Ray formula for the sensitivity of an etched profile

When an isotropic etch has a local rate R(x) that is fixed in time, a small rate change δR alters the arrival time of the front at x by

δT(x) = −∫ δR/R² ds,

taken along the original fastest path to x. The front at fixed time then shifts along its normal, into the solid, by

δn = R(x) ∫ δR/R² ds.

The derivation compares two upper and lower bounds, so the change of the path itself never has to be computed.

1. Premises and conventions

(a) The solid fills a closed, bounded, convex region D. The initial front Γ is a closed part of D. The mask is not etched and lets nothing through.

(b) R is continuous and positive on D and depends on position alone. Hence 0 < m ≤ R ≤ M for some constants m and M.

(c) The front arrives at x at the first-arrival time T(x), the minimum of J[γ] = ∫ ds/R over all paths γ of finite length in D from Γ to x.

(d) The changed rate is R + εr, with r continuous on D and ε a small number of either sign. Thus δR = εr. D and Γ stay the same. The changed arrival time is Tε.

(e) The point x is not on Γ and has a unique fastest path γ₀ for the rate R, with all starting points on Γ allowed.

(f) For the normal shift, x also lies inside D and T is differentiable there.

Two theorems are used. By Arzelà–Ascoli, paths of bounded length in D, run at constant speed, have a uniformly convergent subsequence. By lower semicontinuity, if γₖ → γ uniformly and f is continuous and positive, then ∫ f ds along γ is at most lim inf ∫ f ds along γₖ. Together they guarantee that the minimum in (c) is attained.

T is continuous: joining two points y and y′ by a straight segment costs at most |y − y′|/m, so |T(y) − T(y′)| ≤ |y − y′|/m. The same argument makes Tε continuous for small ε.

2. Time along a given path

The identity

1/(R + εr) = 1/R − εr/R² + ε²r²/[R²(R + εr)]

follows by putting the right side over a common denominator. For small ε we have R + εr ≥ m/2, so the last term is at most a constant times ε². With

I[γ] = ∫ r/R² ds,

the changed time along γ is

Jε[γ] = J[γ] − εI[γ] + O(ε²),

uniformly for paths of bounded length.

3. Two bounds on the changed arrival time

Let xε be points of D with xε → x as ε → 0. Let αε be a fastest path to xε for the rate R, and βε one for the rate R + εr. Their times are bounded and so are the rates, hence their lengths are bounded.

The path αε is a candidate for the changed rate:
Tε(xε) ≤ Jε[αε] = T(xε) − εI[αε] + O(ε²).

The path βε is a candidate for the original rate, so J[βε] ≥ T(xε):
Tε(xε) = Jε[βε] ≥ T(xε) − εI[βε] + O(ε²).

4. Both integrals tend to I[γ₀]

First, J[αε] = T(xε) → T(x). The two bounds also give J[βε] = T(xε) + O(ε) → T(x).

Let γε stand for either family. From any sequence ε → 0 choose a subsequence along which γε converges uniformly. The limit runs from Γ to x, and lower semicontinuity with f = 1/R shows that its time is at most T(x). By uniqueness it is γ₀.

Now choose η > 0 so small that f = 1/R ± ηr/R² is positive for both signs. Lower semicontinuity gives

J[γ₀] ± ηI[γ₀] ≤ lim inf (J[γε] ± ηI[γε]) = J[γ₀] + η lim inf (±I[γε]).

The upper sign gives lim inf I[γε] ≥ I[γ₀], the lower sign lim sup I[γε] ≤ I[γ₀]. So I[γε] → I[γ₀] along the subsequence. Every sequence has such a subsequence, so the whole family converges. The bounds of section 3 now give

Tε(xε) = T(xε) − εI[γ₀] + o(ε).   (A)

Setting xε = x proves

δT(x) = −ε ∫ r/R² ds = −∫ δR/R² ds along γ₀, to first order.

5. Slope of the arrival time

Take x as in (f). Extending a path from x by a short step h in a unit direction e gives T(x + he) ≤ T(x) + h/R(x) + o(h). Hence e·∇T ≤ 1/R for every e, and |∇T| ≤ 1/R.

Conversely, let y lie on γ₀ at arc length h before x. The part of γ₀ up to y is itself fastest, since a quicker one would shorten the time to x. Therefore T(x) − T(y) = h/R(x) + o(h). Since |x − y| ≤ h, the left side is at most |∇T|h + o(h), so |∇T| ≥ 1/R. The two inequalities give

|∇T| = 1/R.

6. Normal shift of the front

Let t = T(x), and let n = ∇T/|∇T|, the front normal pointing toward later arrival, that is, into the remaining solid. Put xε = x + εan in (A):

Tε(x + εan) − t = ε(a/R(x) − I[γ₀]) + o(ε).

For a slightly below and slightly above R(x)I[γ₀], the left side has opposite signs once ε is small. Since Tε is continuous, the new front crosses the normal between these values. Thus a → R(x)I[γ₀], and

δn = εa = R(x) ∫ δR/R² ds, to first order.

A higher rate along the path moves the front farther into the solid.

7. Illustration: F-atom undercut with a dopant gradient

Consider a two-dimensional model of a doped semiconductor etched by F atoms. Let x run along the mask and z downward. The block has an assumed depth of 2000 nm and extends an assumed 5000 nm to each side of the mask edge at x = 0. The surface z = 0 is open for x ≤ 0 and masked for x > 0.

The dopant concentration is N = Gz, and the assumed rate law is R = R₀(1 + N/N₁) = R₀(1 + gz), with g = G/N₁. The assumed parameters are R₀ = 2 nm/s, N₁ = 10¹⁹ cm⁻³ and G = 10²³ cm⁻⁴, so 1/g = 1000 nm. The etch lasts 1000 s. The question is how far the undercut X moves when G rises by 2%.

Fastest path. Write Y = 1 + gz and define S by

cosh(R₀gS) = w = (g²x² + Y² + 1)/(2Y).

Differentiation gives |∇w|² = g²(w² − 1)/Y². Since |∇w| = R₀g sinh(R₀gS)|∇S|, it follows that |∇S| = 1/(R₀Y) = 1/R. S vanishes at the mask edge, so any path from there to (X, 0) takes at least

∫ |∇S| ds ≥ S(X, 0) = (2/(R₀g)) asinh(gX/2).

A start at x₀ < 0 replaces X by X − x₀ and raises this bound.

Let q = gX/2 and ρ = √(1 + q²). The circular arc

gx = q − ρ cos θ, 1 + gz = ρ sin θ, θ₀ ≤ θ ≤ π − θ₀, sin θ₀ = 1/ρ, cos θ₀ = q/ρ

joins the edge to (X, 0). With ds = ρ dθ/g its time is

∫ dθ/(R₀g sin θ) = (2/(R₀g)) ln[(1 + cos θ₀)/sin θ₀] = (2/(R₀g)) ln(ρ + q) = (2/(R₀g)) asinh q.

The arc attains the bound. Any other path attaining it must follow ∇S, and tracing this smooth field back from (X, 0) yields a single curve. The arc is therefore the unique fastest path.

Setting its time equal to t gives X = (2/g) sinh(R₀gt/2) = 2350 nm. The arc reaches a depth of (ρ − 1)/g = 543 nm, inside the block.

Ray integral. The change is δR = R₀ δg z, with δg/g equal to the relative rise of G. Along the arc

∫ δR/R² ds = (δg/(R₀g²)) ∫ [1/sin θ − 1/(ρ sin² θ)] dθ = (2δg/(R₀g²)) (asinh q − q/ρ) = 4.77 s.

The front thus reaches the original undercut point 4.77 s earlier.

Shift. The endpoint lies on the mask, so the displacement is followed along the mask. Putting xε = (X + εb, 0) in (A) gives δX = εb = ∫ δR/R² ds / (∂T/∂X). Here ∂T/∂X = 1/(R₀ρ), so

δX = R₀ρ ∫ δR/R² ds = (2δg/g²)(ρ asinh q − q) = 14.7 nm.

The ray meets the mask at an angle ψ with cos ψ = 1/ρ. The component of δX along the ray, which is the front normal, is δX cos ψ = R₀ ∫ δR/R² ds = 9.54 nm, as the ray formula states.

Check. Inserting the raised gradient directly into X = (2/g) sinh(R₀gt/2) moves the undercut by 14.9 nm. The first-order result differs from this by 1.2% of the direct shift. These values belong to the model with its assumed rate law and parameters.

The first-order shift δX is plotted against the direct shift of the undercut for a relative change of G of either sign, with R₀ = 2 nm/s, an etch time of 1000 s and an original 1/g of 1000 nm held fixed. The first-order line is tangent to the direct curve at zero change and lies below it on both sides, so it underestimates the advance when G rises and overestimates the retreat when G falls.

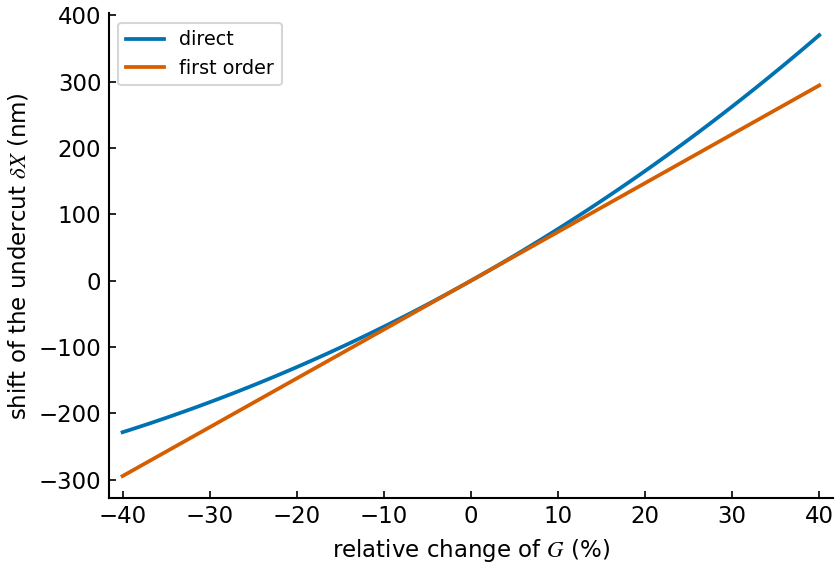

